# The Salpeter recoil correction of order $(Z\alpha)^5$

## Premises and conventions

I take two point Dirac particles with masses $m$ and $M$ and charges $-e$ and $Ze$, and set $\hbar=c=1$, $e^2=4\pi\alpha$. The model contains the photons exchanged between the two particles and leaves out self-energies, vacuum polarisation and anomalous moments. I average over both spins, assume $Z\alpha\ll1$ and keep the mass ratio arbitrary.

With $\mathbf r=\mathbf r_1-\mathbf r_2$, the unperturbed Hamiltonian is

$$\mathcal H=\frac{p_1^2}{2m}+\frac{p_2^2}{2M}+V,\qquad V=-\frac{Z\alpha}{r}.$$

I write $\mu=mM/(m+M)$, $\beta=\mu Z\alpha$ and $\mathcal R=\mu(Z\alpha)^2/2$. A bound state $nl$ at rest has $\mathbf p_1=-\mathbf p_2=\mathbf p$, energy $E=-\mathcal R/n^2$ and $|\psi(0)|^2=\beta^3\delta_{l0}/\pi n^3$. Two further abbreviations are

$$g=\frac{(Z\alpha)^2}{mM},\qquad \mathcal E_n=\frac{g\beta^3}{\pi n^3}=\frac{\mu^3}{mM}\frac{(Z\alpha)^5}{\pi n^3}.$$

I want the real energy shift of order $(Z\alpha)^5$ that remains once the instantaneous interactions (Coulomb and Breit potentials, with the $p^4$ kinetic correction) and their iterations are removed. A potential with Fourier transform $U(q)$ shifts the level by $\int d^3q\,F(\mathbf q)U(q)/(2\pi)^3$, where $F$ is the transform of $|\psi|^2$. A constant $U=g$ therefore gives $\mathcal E_n\delta_{l0}$.

I divide the photon momenta $k=|\mathbf k|$ at two cutoffs $\lambda$ and $\sigma$, with

$$\mathcal R\ll\lambda\ll\beta\ll\sigma\ll\mu,$$

and drop terms that vanish with the ratios of these scales. Below $\sigma$ I use nonrelativistic particles and the Coulomb gauge. Above $\sigma$ I use the covariant Feynman rules.

## Problem 1. Retardation of one transverse photon

*Write the shift from the exchange of one transverse photon and remove its instantaneous part.*

**Solution.** The vertices are $(e/m)\,\mathbf p_1\cdot\mathbf A(\mathbf r_1)$ and $-(Ze/M)\,\mathbf p_2\cdot\mathbf A(\mathbf r_2)$. Spin currents give terms linear in one or both spins, which vanish in the average. The quantised field supplies the measure $d^3k/[(2\pi)^3 2k]$ and the polarisation sum $\Pi_{ij}=\delta_{ij}-k_ik_j/k^2$.

I set $X_i=p_{1i}e^{i\mathbf k\cdot\mathbf r_1}$, $Y_j=p_{2j}e^{-i\mathbf k\cdot\mathbf r_2}$ and $D=\mathcal H-E$. Second-order perturbation theory, with both time orderings, gives

$$\Delta E_T=\frac{4\pi Z\alpha}{mM}\int\frac{d^3k}{(2\pi)^3\,2k}\,\Pi_{ij}\left\langle X_i\frac1{k+D}Y_j+Y_j\frac1{k+D}X_i\right\rangle .$$

In the identity

$$\frac1{k+D}=\frac1k-\frac{D}{k(k+D)}$$

the first term does not involve the intermediate atomic state. It is the instantaneous orbit–orbit part of the Breit potential. Removing it leaves

$$\Delta E_{\rm ret}=-\frac{2\pi Z\alpha}{mM}\int\frac{d^3k}{(2\pi)^3k^2}\,\Pi_{ij}\left\langle X_i\frac{D}{k+D}Y_j+Y_j\frac{D}{k+D}X_i\right\rangle .\tag{1}$$

## Problem 2. The Bethe logarithm

*Evaluate (1) for $k<\lambda$.*

**Solution.** Here $kr\ll1$, so $X_i\to p_i$ and $Y_j\to-p_j$. The angular average of $\Pi_{ij}$ is $\tfrac23\delta_{ij}$. Taking the principal value for intermediate states below $E$, I find

$$\Delta E_{\rm low}=\frac{4Z\alpha}{3\pi mM}\int_0^\lambda dk\left\langle p_i\frac{D}{k+D}p_i\right\rangle=\frac{4Z\alpha}{3\pi mM}\left\langle p_i\,D\ln\frac{\lambda}{|D|}\,p_i\right\rangle .$$

The coefficient of $\ln\lambda$ follows from a double commutator:

$$\langle p_iDp_i\rangle=\tfrac12\langle\nabla^2V\rangle=\frac{2\mu^3(Z\alpha)^4}{n^3}\,\delta_{l0}.\tag{2}$$

I define the Bethe logarithm, for every $l$, with the same normalisation:

$$\ln k_0(n,l)=\frac{n^3}{2\mu^3(Z\alpha)^4}\left\langle p_i\,D\ln\frac{|D|}{\mathcal R}\,p_i\right\rangle .\tag{3}$$

Then

$$\Delta E_{\rm low}=\frac83\,\mathcal E_n\left[\delta_{l0}\ln\frac{\lambda}{\mathcal R}-\ln k_0(n,l)\right].\tag{4}$$

## Problem 3. One transverse photon above $\lambda$

*Reduce the part $k>\lambda$ of (1) to a potential $U_1(q)$.*

**Solution.** Now $D/(k+D)\to D/k$, and I keep the exponentials. In an eigenstate of $\mathcal H$,

$$\langle X_iDY_j+Y_jDX_i\rangle=\langle[X_i,[\mathcal H,Y_j]]\rangle=-\langle e^{i\mathbf k\cdot\mathbf r}\,\partial_i\partial_jV\rangle .$$

The kinetic energy drops out because its commutator with $Y_j$ acts on particle 2 and so commutes with $X_i$.

The transform of $\partial_i\partial_jV$ is $4\pi Z\alpha\,k_i'k_j'/k'^2$, taken at $\mathbf k'=\mathbf q-\mathbf k$. Let $z$ be the cosine of the angle between $\mathbf k$ and $\mathbf q$. Then $\Pi_{ij}k'_ik'_j=q^2(1-z^2)$, and with $t=k/q$

$$U_1(q)=2g\int_{-1}^1dz\,(1-z^2)\int_{\lambda/q}^\infty\frac{dt}{t\,(1-2tz+t^2)} .$$

The integrand falls as $t^{-3}$, which has allowed me to move the upper limit from $\sigma/q$ to infinity. For $\lambda\ll q$, partial fractions give the inner integral as

$$\ln\frac q\lambda+\frac{z}{\sqrt{1-z^2}}\left(\frac\pi2+\arcsin z\right).$$

The term with $\pi/2$ is odd in $z$ and integrates to zero. An integration by parts gives $\int_{-1}^1 z\sqrt{1-z^2}\,\arcsin z\,dz=\tfrac13\int_{-1}^1(1-z^2)\,dz=\tfrac49$. Hence

$$U_1(q)=g\left[\frac83\ln\frac q\lambda+\frac89\right].\tag{5}$$

## Problem 4. Two transverse photons below $\sigma$

*Find the potential generated by the vertices $e^2A^2(\mathbf r_1)/2m$ and $Z^2e^2A^2(\mathbf r_2)/2M$.*

**Solution.** One particle emits two photons, with momenta $\mathbf k$ and $\mathbf k'=\mathbf q-\mathbf k$, and the other absorbs both. At $k\sim\beta$ the energy denominator is $k+k'$. Replacing an $A^2$ vertex by two one-photon vertices costs a factor of order $\beta/m$ or $\beta/M$, so those graphs belong to a higher order.

There are two time orderings and two ways to pair the photons. The polarisation sum is $1+\cos^2\chi$, where $\chi$ is the angle between $\mathbf k$ and $\mathbf k'$. Thus

$$U_2(q)=-4\pi^2g\int_{k<\sigma}\frac{d^3k}{(2\pi)^3}\,\frac{1+\cos^2\chi}{kk'(k+k')} .$$

I introduce $u=(k+k')/q$ and $v=(k-k')/q$, for which

$$d^3k=\pi q\,kk'\,du\,dv,\qquad \sin^2\chi=\frac{4(u^2-1)(1-v^2)}{(u^2-v^2)^2}.$$

For $q\ll\sigma$ the cutoff becomes $u<2\sigma/q$, and

$$U_2=-\frac g2\int_1^{2\sigma/q}\frac{du}{u}\int_{-1}^1dv\,(2-\sin^2\chi)=-\frac g2\left[4\ln\frac{2\sigma}{q}-I\right].$$

The integral $I$ of the $\sin^2\chi$ term converges at large $u$. Doing the $v$ integral and putting $t=1/u$, I get

$$I=4\int_0^1\frac{dt}{t}\left[(1-t^4)\frac{\operatorname{artanh}t}{t}-1+t^2\right].$$

The power series of $\operatorname{artanh}t$ turns this into

$$\frac I4=\sum_{j\ge1}\frac1{2j(2j+1)}-\sum_{j\ge0}\frac1{(2j+1)(2j+4)}+\frac12 .$$

The two sums are $1-\ln2$ and $\tfrac13(\ln2+\tfrac12)$, so $I=\tfrac{16}3(1-\ln2)$ and

$$U_2(q)=g\left[2\ln\frac{q}{2\sigma}+\frac83(1-\ln2)\right].\tag{6}$$

## Problem 5. The two-photon amplitude above $\sigma$

*Write the ladder and crossed-ladder graphs for $k>\sigma$ as one scalar integral.*

**Solution.** Since $k\gg\beta$, I put the external particles at rest on their mass shells. The result is a constant $C_\sigma$ in momentum space, that is, a contact potential.

I use the metric $(+,-,-,-)$, the loop momentum $Q=(k_0,\mathbf k)$ and the particle momentum $P=(m,\mathbf 0)$. The spin-averaged forward Compton tensor of one line is

$$T_m^{ab}=\frac{\operatorname{Tr}\left[\gamma^a(\gamma\cdot P+\gamma\cdot Q+m)\gamma^b(\gamma\cdot P+m)\right]}{4m\,(Q^2+2mk_0)}+(Q\to-Q,\ a\leftrightarrow b).$$

Taking the traces gives

$$T_m^{ab}=\frac{4m\,B^{ab}}{(Q^2)^2-4m^2k_0^2},\qquad B^{00}=-k^2,\quad B^{0i}=-k_0k^i,\quad B^{ij}=-k_0^2\delta^{ij}.$$

This tensor obeys $Q_aB^{ab}=0$ at each value of $Q$. The integrand is therefore gauge independent, and I may use the Feynman gauge here with the same cutoff $\sigma$ as in the Coulomb gauge below it. The contraction is $B^{ab}B_{ab}=(Q^2)^2+2k_0^4$.

The product $T_m^{ab}T_{M\,ab}$ counts each of the two graphs twice, which calls for a factor $\tfrac12$. The potential is minus the scattering amplitude. After the rotation $k_0=i\omega$, with $K^2=\omega^2+k^2$, it reads

$$C_\sigma=-\frac{(4\pi Z\alpha)^2}{2}\int_{k>\sigma}\frac{d^3k\,d\omega}{(2\pi)^4}\,\frac{16mM\,(K^4+2\omega^4)}{K^4\,(K^4+4m^2\omega^2)(K^4+4M^2\omega^2)} .\tag{7}$$

## Problem 6. The contact term

*Evaluate (7) and remove the iterations of the instantaneous potentials.*

**Solution.** I put $\omega=K\cos\theta$ and $k=K\sin\theta$, so that $K>\sigma/\sin\theta$. Partial fractions in $K^2$ do the radial integral:

$$C_\sigma=-\frac{g}{M^2-m^2}\int_0^\pi\frac{d\theta}{\pi}\left(2\sin^2\theta+\frac{\sin^2\theta}{\cos^4\theta}\right)\left[M^2\Phi\!\left(\frac m\sigma\right)-m^2\Phi\!\left(\frac M\sigma\right)\right],$$

where $\Phi(y)=\ln(1+y^2\sin^22\theta)$. With $w=\sqrt{1+y^2}$, the weight $2\sin^2\theta$ turns $\Phi(y)$ into $2\ln[(1+w)/2]$.

For the other weight I substitute $t=\tan\theta$. The measure becomes $t^2dt/\pi$, and

$$\Phi=\ln\frac{(t^2+b_+^2)(t^2+b_-^2)}{(t^2+1)^2},\qquad b_\pm=w\pm y .$$

I may subtract $4y^2=b_+^2+b_-^2-2$ from $t^2\Phi$, because this subtraction cancels between the two mass terms. The integral

$$\int_{-\infty}^\infty\left[t^2\ln\left(1+\frac{b^2}{t^2}\right)-b^2\right]dt=-\frac{2\pi}{3}b^3$$

then gives $-\tfrac23(b_+^3+b_-^3-2)$, where $b_+^3+b_-^3=8w^3-6w$. Altogether,

$$C_\sigma=-g\,\frac{M^2J(m/\sigma)-m^2J(M/\sigma)}{M^2-m^2},\qquad J(y)=2\ln\frac{1+w}{2}+\frac43+4w-\frac{16}{3}w^3 .$$

For large $y$,

$$J(y)=-\frac{16}{3}y^3-4y+2\ln\frac y2+\frac43+O(1/y).$$

The two powers of $y$ contribute to $C_\sigma$ the amount

$$(Z\alpha)^2\left[-\frac{16\mu}{3\sigma^3}+\frac{4}{(m+M)\,\sigma}\right].\tag{8}$$

To identify (8), I iterate the instantaneous interaction. Between relative momenta $\mathbf 0$ and $\mathbf k$ the orbit–orbit term vanishes, and the spin average leaves the Coulomb and Darwin terms. The second Born term is

$$-\int_{k>\sigma}\frac{d^3k}{(2\pi)^3}\,\frac{\left[-4\pi Z\alpha/k^2+\tfrac12\pi Z\alpha\,(m^{-2}+M^{-2})\right]^2}{k^2/2\mu-\tfrac18k^4(m^{-3}+M^{-3})},$$

with the integrand to be expanded to first order in the relativistic corrections. This gives $(Z\alpha)^2\int_\sigma^\infty dk\,[-16\mu/k^4+4/((m+M)k^2)]$, which equals (8). Removing it leaves

$$C=-g\left[\frac43+2\ln\frac{\mu}{2\sigma}+2\Lambda\right],\qquad \Lambda=\frac{M^2\ln(m/\mu)-m^2\ln(M/\mu)}{M^2-m^2}.\tag{9}$$

## Problem 7. The logarithmic potential and its expectation value

*Add (5), (6) and (9), and find the expectation value of the part that depends on $q$.*

**Solution.** The cutoff $\sigma$ cancels in the sum:

$$U(q)=g\left[\frac{14}{3}\ln\frac q\mu+\frac83\ln\frac{\mu}{2\lambda}+\frac{20}{9}-2\Lambda\right].\tag{10}$$

Since $\nabla_q^2\ln q=1/q^2$, and $1/q^2$ is the transform of $1/4\pi r$, the function $\ln q$ corresponds to $-1/4\pi r^3$ at $r>0$. Away from the origin, (10) is therefore the potential

$$U(r)=-\frac{7(Z\alpha)^2}{6\pi mM\,r^3}.$$

For $l>0$ the density vanishes at the origin, and I use the hydrogenic expectation value $\langle r^{-3}\rangle=2\beta^3/[n^3l(l+1)(2l+1)]$.

For $l=0$ I write $\rho(r)=|\psi(r)/\psi(0)|^2$ and claim, with Euler's constant $\gamma_E$, that

$$\frac{\langle\ln(q/\mu)\rangle}{|\psi(0)|^2}=1-\gamma_E+\int_0^\infty\rho'(r)\ln(\mu r)\,dr .$$

For $\rho=e^{-\nu r}$, whose transform is $8\pi\nu/(\nu^2+q^2)^2$, both sides equal $\ln(\nu/\mu)+1$. Derivatives with respect to $\nu$ generate the terms $r^je^{-\nu r}$, so linearity extends the claim to every $S$ state.

With $x=2\beta r/n$ the density is $\rho=e^{-x}[L^{(1)}_{n-1}(x)/n]^2$. An integration by parts shows that, for small $s>0$,

$$\int_0^\infty x^{s-1}\rho\,dx=\frac1s-\int_0^\infty\frac{d\rho}{dx}\ln x\,dx+O(s).$$

To evaluate the left side I expand $L^{(1)}_{n-1}=\sum_jc_{n-1-j}L_j^{(s-1)}$, with $c_i=\Gamma(i+2-s)/[i!\,\Gamma(2-s)]$. Orthogonality of the Laguerre polynomials gives

$$\int_0^\infty x^{s-1}\rho\,dx=\frac1{n^2}\sum_{j=0}^{n-1}c_{n-1-j}^2\,\frac{\Gamma(j+s)}{j!}.$$

Let $H_n=\sum_{i=1}^n1/i$. As $s\to0$, the term $j=0$ is $1/s-\gamma_E-2(H_n-1)$. The other terms add up to $\sum_{j\ge1}(n-j)^2/(n^2j)=H_n-\tfrac32+\tfrac1{2n}$. Therefore

$$\int_0^\infty\frac{d\rho}{dx}\ln x\,dx=\gamma_E+H_n-\frac12-\frac1{2n}.$$

The change from $r$ to $x$ adds $\ln(2Z\alpha/n)$. I combine the cases $l=0$ and $l>0$ as

$$\left\langle\ln\frac q\mu\right\rangle=\frac{\beta^3}{\pi n^3}\left[\left(\ln Z\alpha-\frac12\right)\delta_{l0}-\frac{a_n}{2}\right],\tag{11}$$

where

$$a_n=-2\left[\ln\frac2n+H_n+1-\frac1{2n}\right]\delta_{l0}+\frac{1-\delta_{l0}}{l(l+1)(2l+1)}\tag{12}$$

and the last term is taken as zero for $l=0$.

## Problem 8. The complete correction

*Add the low-energy part (4) to the expectation value of (10).*

**Solution.** The cutoff $\lambda$ cancels, because

$$\frac83\ln\frac{\lambda}{\mathcal R}+\frac83\ln\frac{\mu}{2\lambda}=\frac83\ln(Z\alpha)^{-2}.$$

Multiplied by $\tfrac{14}3$, the first term in the bracket of (11) gives $-\tfrac73\ln(Z\alpha)^{-2}-\tfrac73$ for $S$ states. The coefficient of the logarithm becomes $\tfrac83-\tfrac73=\tfrac13$, and the constant becomes $\tfrac{20}9-\tfrac73=-\tfrac19$. I obtain the Salpeter correction

$$\begin{aligned}\Delta E=\frac{\mu^3}{mM}\frac{(Z\alpha)^5}{\pi n^3}\Big\{&\frac13\delta_{l0}\ln(Z\alpha)^{-2}-\frac83\ln k_0(n,l)-\frac19\delta_{l0}-\frac73a_n\\&-\frac{2\delta_{l0}}{M^2-m^2}\Big[M^2\ln\frac m\mu-m^2\ln\frac M\mu\Big]\Big\}.\end{aligned}\tag{13}$$

It holds for the spin-averaged levels of two point Dirac particles at $Z\alpha\ll1$. It is symmetric under $m\leftrightarrow M$, and it stays finite at equal masses, where $\Lambda\to\ln2-\tfrac12$. For $M\to\infty$ at fixed $m$, $\Lambda$ tends to zero and the shift vanishes as $1/M$.

## Problem 9. The Bethe logarithms for $n=2$

*Reduce (3) for $2S$ and $2P$ to a sum and an integral, and evaluate them.*

**Solution.** I insert Coulomb eigenstates $f$, with $\epsilon=(E_f-E)/\mathcal R$, and use $|\langle f|\mathbf p|2l\rangle|=\mu\mathcal R\,|\epsilon|\,|\langle f|\mathbf r|2l\rangle|$. Then (3) is the sum of $\ln|\epsilon|$ with weights $\tfrac12\epsilon^3|\langle f|\beta\mathbf r|2l\rangle|^2$.

A bound level with principal number $N$ has $\epsilon_N=\tfrac14-N^{-2}$, so $N=2$ carries no weight. With $G_N=[(N-2)/(N+2)]^{2N}$, Gordon's formula gives the squared radial dipole integrals, in units of $\beta^{-2}$, as

$$R^2_{2s,Np}=\frac{2^{17}N^7(N^2-1)G_N}{(N^2-4)^6},\quad R^2_{2p,Ns}=\frac{2^{15}N^9G_N}{3(N^2-4)^6},\quad R^2_{2p,Nd}=\frac{2^{19}N^9(N^2-1)G_N}{3(N^2-4)^7}.$$

Their angular factors are $1$, $\tfrac13$ and $\tfrac23$. The weight of level $N$ is therefore $G_NW_l(\epsilon_N)/N^3$, where

$$W_0(\epsilon)=\frac{4(4\epsilon+3)}{\epsilon^3},\qquad W_1(\epsilon)=\frac{4(3\epsilon+2)}{3\epsilon^4}.$$

For the continuum I continue $N\to i/\kappa$, so that $\epsilon_\kappa=\tfrac14+\kappa^2$ and $G_N\to e^{-(4/\kappa)\arctan2\kappa}$. The measure $dN/N^3$ becomes $\kappa\,d\kappa$, and the normalisation of the Coulomb waves supplies the factor $(1-e^{-2\pi/\kappa})^{-1}$. Thus

$$\ln k_0(2,l)=\sum_{N\ne2}\frac{G_N}{N^3}W_l(\epsilon_N)\ln|\epsilon_N|+\int_0^\infty\frac{e^{-(4/\kappa)\arctan2\kappa}}{1-e^{-2\pi/\kappa}}\,W_l(\epsilon_\kappa)\ln\epsilon_\kappa\;\kappa\,d\kappa .$$

I sum up to $N=40$ and replace the remaining terms by an integral starting at $N=40+\tfrac12$.

By (2), the weights without the logarithm must add up to one for $2S$ and to zero for $2P$. For $2S$ I get 1.00000. For $2P$ the level $N=1$ has weight -0.11706, and all the other states together have 0.11706. With the logarithm included,

- $\ln k_0(2,0)$ = 2.81177,
- $\ln k_0(2,1)$ = -0.03002.

## Problem 10. The $2S$–$2P$ interval of muonic hydrogen

*Find the contribution of (13) to $E(2P)-E(2S)$. Model the proton as a point Dirac particle with $Z$ = 1 and $M=m_p$, and take an assumed muon mass $m$ of 207 electron masses.*

**Solution.** The numbers below belong to this model. The mass ratio is $m/M$ = 0.1127, and the reduced mass is 186.0 electron masses. These give $\Lambda$ = 0.0787 and a prefactor $\mathcal E_2$ of 0.00713 meV.

From (12), $a_2=-\tfrac92$ for $2S$ and $a_2=\tfrac16$ for $2P$. The middle columns of the table list the terms in the braces of (13). The last column is their difference, $2P$ minus $2S$, multiplied by $\mathcal E_2$.

| Term | $2S$ | $2P$ | Contribution to $E(2P)-E(2S)$ (meV) |
|---|---|---|---|
| $\tfrac13\delta_{l0}\ln(Z\alpha)^{-2}$ | 3.280 | 0 | -0.0234 |
| $-\tfrac83\ln k_0$ | -7.498 | 0.080 | 0.0540 |
| $-\tfrac19\delta_{l0}$ | -0.111 | 0 | 0.0008 |
| $-\tfrac73a_2$ | 10.500 | -0.389 | -0.0776 |
| $-2\Lambda\delta_{l0}$ | -0.157 | 0 | 0.0011 |
| Sum | 6.014 | -0.309 | -0.0451 |

The largest contribution is the $a_2$ term. The Bethe logarithms contribute with the opposite sign. The correction raises the $2S$ level by 0.0429 meV and lowers the $2P$ level by 0.00220 meV. The Salpeter recoil contribution to $E(2P)-E(2S)$ in this model of muonic hydrogen is therefore **−0.0451 meV**.

Equation (13) holds for any mass ratio, so I also plot the upward shift of $2S$ and the downward shift of $2P$ against $m$, at fixed $Z$ = 1 and $M=m_p$. Both grow nearly as $m^2$ for $m\ll M$ and pass smoothly through $m=M$, with the $2S$ shift dominating the interval throughout. The third curve keeps only the first order in $1/M$ for $2S$ ($\mu\to m$, $\Lambda\to0$); it approaches the full result at small $m$ but is already too large by a factor of 1.4 at the muon mass.

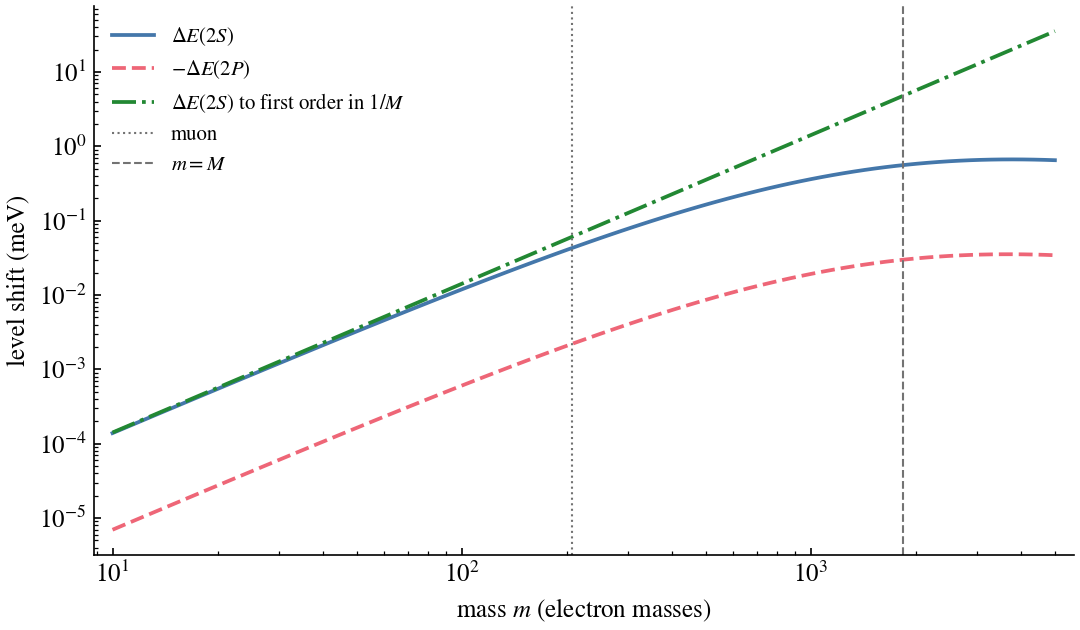

